# Filling time of a nanowire compared with a fin

## 1. Premises and definitions

1. The dopant has mean number density $C(\mathbf r,t)$ and flux $\boldsymbol\Gamma=-D\nabla C$ (Fick's first law). The diffusivity $D$ is a positive scalar, independent of position, time and concentration.
2. No dopant is created, trapped or lost inside the body. The surfaces do not move.
3. The **wire** is an infinitely long circular cylinder of radius $a$. The **fin** is a slab $-w/2\le x\le w/2$, unbounded in the other two directions. $C$ does not vary along the wire or parallel to the faces of the fin. The cross-section $\Omega$ is therefore a disc or an interval.
4. At $t=0$ the interior has the uniform concentration $C_0$.
5. For $t>0$ the source holds $C=C_s>C_0$ on the whole surface: the mantle of the wire, both faces of the fin.

All results below hold under premises 1–5.

Angle brackets denote the average over the cross-section. For functions of $x$ in the fin and of the radial distance $r$ in the wire,

$$\langle f\rangle_{\rm fin}=\frac1w\int_{-w/2}^{w/2}f\,dx,\qquad \langle f\rangle_{\rm wire}=\frac{2}{a^2}\int_0^a f\,r\,dr .$$

Define the **deficit** $u$ and the **filled fraction** $F$:

$$u=\frac{C_s-C}{C_s-C_0},\qquad F(t)=1-\langle u\rangle=\frac{\langle C\rangle-C_0}{C_s-C_0}.$$

$F$ is the dose taken up so far, divided by the dose taken up at saturation.

Define the **filling time** $\tau$ as the decay time of the mean deficit at late times:

$$\frac1\tau=-\lim_{t\to\infty}\frac{\ln\langle u\rangle}{t}.$$

## 2. Expansion in modes

**Equation.** Premise 2 gives the continuity equation $\partial_tC=-\nabla\cdot\boldsymbol\Gamma$. With premise 1 it becomes $\partial_tC=D\nabla^2C$. The deficit is a linear function of $C$, so

$$\partial_tu=D\nabla^2u,\qquad u=0\ \text{on the surface},\qquad u=1\ \text{inside at } t=0. \tag{1}$$

**Uniqueness.** Let $v$ be the difference of two solutions. It obeys the diffusion equation and vanishes on the surface and at $t=0$. Multiply its equation by $2v$ and integrate by parts; the surface term is zero:

$$\frac{d}{dt}\langle v^2\rangle=-2D\,\langle|\nabla v|^2\rangle\le0 .$$

The non-negative quantity $\langle v^2\rangle$ starts at zero and cannot grow. Hence $v=0$.

**Symmetry.** Reflecting the fin in its midplane, or rotating the wire about its axis, turns a solution of (1) into a solution of (1). By uniqueness, $u$ is even in $x$ in the fin and independent of the azimuth in the wire. Modes with these symmetries suffice.

**Separation.** Insert a product $\phi(\mathbf r)\,g(t)$ into the diffusion equation and divide by $D\phi g$. The time part $\dot g/(Dg)$ equals the space part $\nabla^2\phi/\phi$, so both equal a constant, written $-k^2$:

$$\nabla^2\phi=-k^2\phi,\qquad \phi=0\ \text{on the surface},\qquad g=e^{-Dk^2t}. \tag{2}$$

Multiply the spatial equation by $\phi$ and integrate by parts: $k^2\langle\phi^2\rangle=\langle|\nabla\phi|^2\rangle$. The right side is positive, because a constant that vanishes on the surface is zero. Thus $k^2>0$ and every mode decays. Order the modes by $0<k_1<k_2<\dots$, and normalise them to $\phi_n=1$ at the centre.

**Orthogonality.** Green's second identity, with both modes zero on the surface, gives

$$(k_n^2-k_m^2)\langle\phi_m\phi_n\rangle=\langle\phi_n\nabla^2\phi_m-\phi_m\nabla^2\phi_n\rangle=0 .$$

So $\langle\phi_m\phi_n\rangle=0$ for $m\ne n$.

**Coefficients.** The modes found below are complete for square-integrable functions of the stated symmetry (Fourier and Fourier–Bessel expansion theorems). Expand the initial state as $1=\sum_nc_n\phi_n$, multiply by $\phi_m$ and average. Orthogonality leaves one term, which fixes $c_m$. Each mode then decays according to (2):

$$u=\sum_{n=1}^\infty c_n\phi_n\,e^{-Dk_n^2t},\qquad c_n=\frac{\langle\phi_n\rangle}{\langle\phi_n^2\rangle}. \tag{3}$$

Average over the cross-section:

$$\langle u\rangle=\sum_{n=1}^\infty b_n\,e^{-Dk_n^2t},\qquad b_n=\frac{\langle\phi_n\rangle^2}{\langle\phi_n^2\rangle}. \tag{4}$$

The weights $b_n$ are non-negative. Parseval's theorem for the function 1 gives $\sum_nb_n=1$.

**Slowest mode.** Keep the first term of (4) for a lower bound. Replace every exponential by the first for an upper bound:

$$b_1e^{-Dk_1^2t}\le\langle u\rangle\le e^{-Dk_1^2t}.$$

Take logarithms, divide by $t$ and let $t\to\infty$. Provided $b_1>0$, both bounds have the same limit, and

$$\tau=\frac{1}{Dk_1^2}. \tag{5}$$

It remains to find $k_1$ and to confirm $b_1>0$ for each shape.

## 3. Fin

Equation (2) reads $\phi''=-k^2\phi$. The even solution is $\cos kx$. The surface condition $\cos(kw/2)=0$ selects

$$k_n=\frac{(2n-1)\pi}{w},\qquad n=1,2,\dots$$

Since $\sin(k_nw/2)=(-1)^{n-1}$ and $\sin k_nw=0$, the two averages are

$$\langle\phi_n\rangle=\frac{2\sin(k_nw/2)}{k_nw}=\frac{2(-1)^{n-1}}{(2n-1)\pi},\qquad \langle\phi_n^2\rangle=\frac12+\frac{\sin k_nw}{2k_nw}=\frac12 .$$

Insert them into (3) and (4):

$$u_{\rm fin}=\sum_{n=1}^\infty\frac{4(-1)^{n-1}}{(2n-1)\pi}\cos\frac{(2n-1)\pi x}{w}\;e^{-(2n-1)^2\pi^2Dt/w^2}, \tag{6}$$

$$\langle u\rangle_{\rm fin}=\sum_{n=1}^\infty\frac{8}{(2n-1)^2\pi^2}\,e^{-(2n-1)^2\pi^2Dt/w^2}. \tag{7}$$

The first weight is $8/\pi^2>0$. With $k_1=\pi/w$, equation (5) gives

$$\boxed{\tau_{\rm fin}=\frac{w^2}{\pi^2D}} \tag{8}$$

## 4. Wire

**Radial equation.** Without dependence on azimuth or axial position, (2) reads

$$\frac1r\frac{d}{dr}\left(r\frac{d\phi}{dr}\right)=-k^2\phi .$$

Put $z=kr$, with primes now for $d/dz$. This gives Bessel's equation of order zero:

$$(z\phi')'+z\phi=0. \tag{9}$$

Insert $\phi=\sum_m\alpha_mz^{2m}$. Comparing powers gives $(2m)^2\alpha_m=-\alpha_{m-1}$. With $\alpha_0=1$,

$$\phi=J_0(z)=\sum_{m=0}^\infty\frac{(-1)^m}{(m!)^2}\left(\frac z2\right)^{2m}.$$

The second solution, $Y_0(z)$, diverges logarithmically at $z=0$. It would describe a line source or sink on the axis, which premise 2 excludes.

**Surface condition.** $J_0(ka)=0$ selects $k_n=j_n/a$, where $j_n$ is the $n$th positive zero of $J_0$. Numerical solution gives $j_1$ = 2.4048, so $j_1^2$ = 5.783.

**Two integrals.** Write $J_1=-J_0'$. Equation (9) then states $(zJ_1)'=zJ_0$, or $J_1'=J_0-J_1/z$. It follows that

$$\frac{d}{dz}\left[\frac{z^2}{2}\left(J_0^2+J_1^2\right)\right]=z\left(J_0^2+J_1^2\right)+z^2\left[-J_0J_1+J_1\left(J_0-\frac{J_1}{z}\right)\right]=zJ_0^2 .$$

Integrate both derivative relations from 0 to $j_n$ and use $J_0(j_n)=0$:

$$\int_0^{j_n}zJ_0\,dz=j_nJ_1(j_n),\qquad \int_0^{j_n}zJ_0^2\,dz=\frac{j_n^2}{2}J_1^2(j_n).$$

The substitution $r=az/j_n$ turns the average into $(2/j_n^2)\int_0^{j_n}f\,z\,dz$. Therefore

$$\langle\phi_n\rangle=\frac{2J_1(j_n)}{j_n},\qquad \langle\phi_n^2\rangle=J_1^2(j_n).$$

**Solution.** Insert these into (3) and (4):

$$u_{\rm wire}=\sum_{n=1}^\infty\frac{2}{j_nJ_1(j_n)}\,J_0\!\left(\frac{j_nr}{a}\right)e^{-j_n^2Dt/a^2}, \tag{10}$$

$$\langle u\rangle_{\rm wire}=\sum_{n=1}^\infty\frac{4}{j_n^2}\,e^{-j_n^2Dt/a^2}. \tag{11}$$

The first weight is $4/j_1^2>0$. With $k_1=j_1/a$, equation (5) gives

$$\boxed{\tau_{\rm wire}=\frac{a^2}{j_1^2D}} \tag{12}$$

The first three modes of each shape:

| $n$ | wire: $j_n$ | wire: $c_n$ | wire: $b_n$ | fin: $c_n$ | fin: $b_n$ |
|---|---|---|---|---|---|
| 1 | 2.405 | 1.60 | 0.692 | 1.27 | 0.811 |
| 2 | 5.520 | −1.06 | 0.131 | −0.424 | 0.0901 |
| 3 | 8.654 | 0.851 | 0.0534 | 0.255 | 0.0324 |

## 5. Comparison at equal diameter and width

Take the same $D$ in both bodies and set $w=2a$. Divide (8) by (12):

$$\boxed{R=\frac{\tau_{\rm fin}}{\tau_{\rm wire}}=\frac{4a^2}{\pi^2D}\cdot\frac{j_1^2D}{a^2}=\left(\frac{2j_1}{\pi}\right)^2} \tag{13}$$

Its value is $R$ = 2.34. At late times the deficit of the wire decays 2.34 times faster than that of the fin. Size, diffusivity, $C_s$ and $C_0$ do not appear in $R$.

Conversely, equating (8) and (12) gives the width of the fin that has the same filling time as the wire: $w=\pi a/j_1$. This is 0.653 times the wire's diameter.

## 6. Check without the zeros of $J_0$

Define $T(\mathbf r)=\int_0^\infty u\,dt$. Integrate (1) over all time, with $u$ falling from 1 to 0:

$$D\nabla^2T=-1,\qquad T=0\ \text{on the surface}.$$

Two integrations, with $T$ even in the fin and regular on the axis of the wire, give

$$T_{\rm fin}=\frac{w^2/4-x^2}{2D},\qquad T_{\rm wire}=\frac{a^2-r^2}{4D}.$$

Their averages are

$$\langle T\rangle_{\rm fin}=\frac{w^2}{12D},\qquad \langle T\rangle_{\rm wire}=\frac{a^2}{8D}.$$

Now integrate over time the two bounds that led to (5). The result is $b_1\tau\le\langle T\rangle\le\tau$. For the wire this reads $4/j_1^4\le1/8\le1/j_1^2$, that is

$$\sqrt{32}\le j_1^2\le8 .$$

By (13), $R$ lies between 2.29 and 3.24. The value found from the numerical zero lies in this interval.

## 7. Time to reach a prescribed filled fraction

By (4), $\langle u\rangle$ falls monotonically from 1 to 0. For $0<\varepsilon<b_1$ there is thus one time $t_\varepsilon$ at which $F=1-\varepsilon$.

Factor the first mode out of (4):

$$\langle u\rangle=b_1e^{-t/\tau}\,[1+\eta(t)],\qquad \eta=\sum_{n\ge2}\frac{b_n}{b_1}\,e^{-D(k_n^2-k_1^2)t}.$$

Put $\rho=k_2^2/k_1^2$. It equals 9 for the fin and $j_2^2/j_1^2$ = 5.27 for the wire. No exponential in $\eta$ exceeds that of $n=2$, and $\sum_{n\ge2}b_n=1-b_1$. Hence

$$0\le\eta(t)\le\frac{1-b_1}{b_1}\,e^{-(\rho-1)t/\tau}.$$

Set $\langle u\rangle=\varepsilon$ and take the logarithm:

$$t_\varepsilon=\hat t_\varepsilon+\tau\ln[1+\eta(t_\varepsilon)],\qquad \hat t_\varepsilon=\tau\ln\frac{b_1}{\varepsilon}. \tag{14}$$

Because $\eta\ge0$, the one-mode estimate $\hat t_\varepsilon$ is a lower bound, so $e^{-t_\varepsilon/\tau}\le\varepsilon/b_1$. Use this in the bound on $\eta$, together with $\ln(1+\eta)\le\eta$:

$$0\le t_\varepsilon-\hat t_\varepsilon\le\tau\,\frac{1-b_1}{b_1}\left(\frac{\varepsilon}{b_1}\right)^{\rho-1}. \tag{15}$$

At $w=2a$ the one-mode times stand in the ratio

$$\frac{\hat t_{\varepsilon,\rm fin}}{\hat t_{\varepsilon,\rm wire}}=R\;\frac{\ln[8/(\pi^2\varepsilon)]}{\ln[4/(j_1^2\varepsilon)]}. \tag{16}$$

The wire has the smaller first weight, $4/j_1^2<8/\pi^2$. For $\varepsilon<4/j_1^2$ the ratio (16) therefore exceeds $R$.

As $\varepsilon\to0$, the quotient of logarithms tends to 1 and the bound (15) tends to zero. So $R$ is the limit of the ratio of the times needed to reach the same filled fraction, as that fraction approaches 1.

## 8. Illustration: boron in a 20 nm silicon nanowire

Take a model silicon wire of diameter $2a$ = 20 nm and a model fin of the same width. Both are initially undoped, $C_0=0$, and obey premises 1–5. Assume a boron diffusivity $D$ = 10⁻¹⁴ cm²/s and a surface concentration $C_s$ = 5 × 10¹⁸ cm⁻³. Both are assumed parameters, so the times and concentrations below are those of the model.

The time scale is $a^2/D$ = 100 s. Equations (8), (12) and (14) give:

| Time | Wire (s) | Fin (s) | Fin/wire |
|---|---|---|---|
| Filling time $\tau$ | 17.3 | 40.5 | 2.34 |
| $\hat t_\varepsilon$ for $\varepsilon$ = 0.1 | 33.4 | 84.8 | 2.54 |
| $\hat t_\varepsilon$ for $\varepsilon$ = 0.01 | 73.3 | 178 | 2.43 |

By (15), the times $t_\varepsilon$ exceed these one-mode values by at most 0.0020 s for the wire and 5.1 × 10⁻⁷ s for the fin.

The plot below shows the mean deficit of both bodies on a logarithmic axis, from the first three terms of (7) and (11) and from the slowest mode alone, for $w=2a$ = 20 nm and $D$ = 10⁻¹⁴ cm²/s. The higher modes die out early and leave straight lines, of which the wire's is steeper by the factor $R$ = 2.34. The wire reaches the marked level $\varepsilon$ = 0.1 after 33.4 s, the fin after 84.8 s.

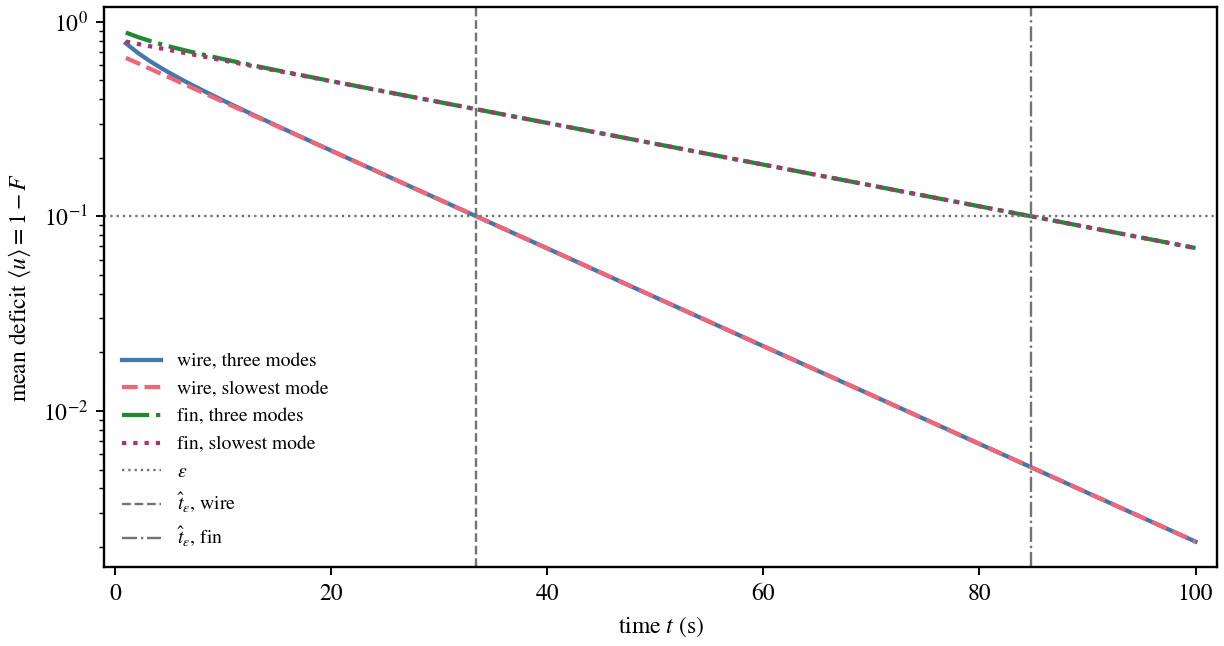

Stop the anneal of both bodies at $t$ = 33.4 s. Sum the first three terms of (7) and (11) for the means, and of (6) and (10) for the centres:

| Quantity | Wire | Fin |
|---|---|---|
| Filled fraction $F$ | 0.900 | 0.645 |
| Mean concentration (cm⁻³) | 4.50 × 10¹⁸ | 3.22 × 10¹⁸ |
| Concentration at the centre (cm⁻³) | 3.84 × 10¹⁸ | 2.21 × 10¹⁸ |

The fin needs a further 51.4 s to reach the filled fraction that the wire has at this moment. To share the wire's filling time of 17.3 s, it would have to be thinned to 13.1 nm.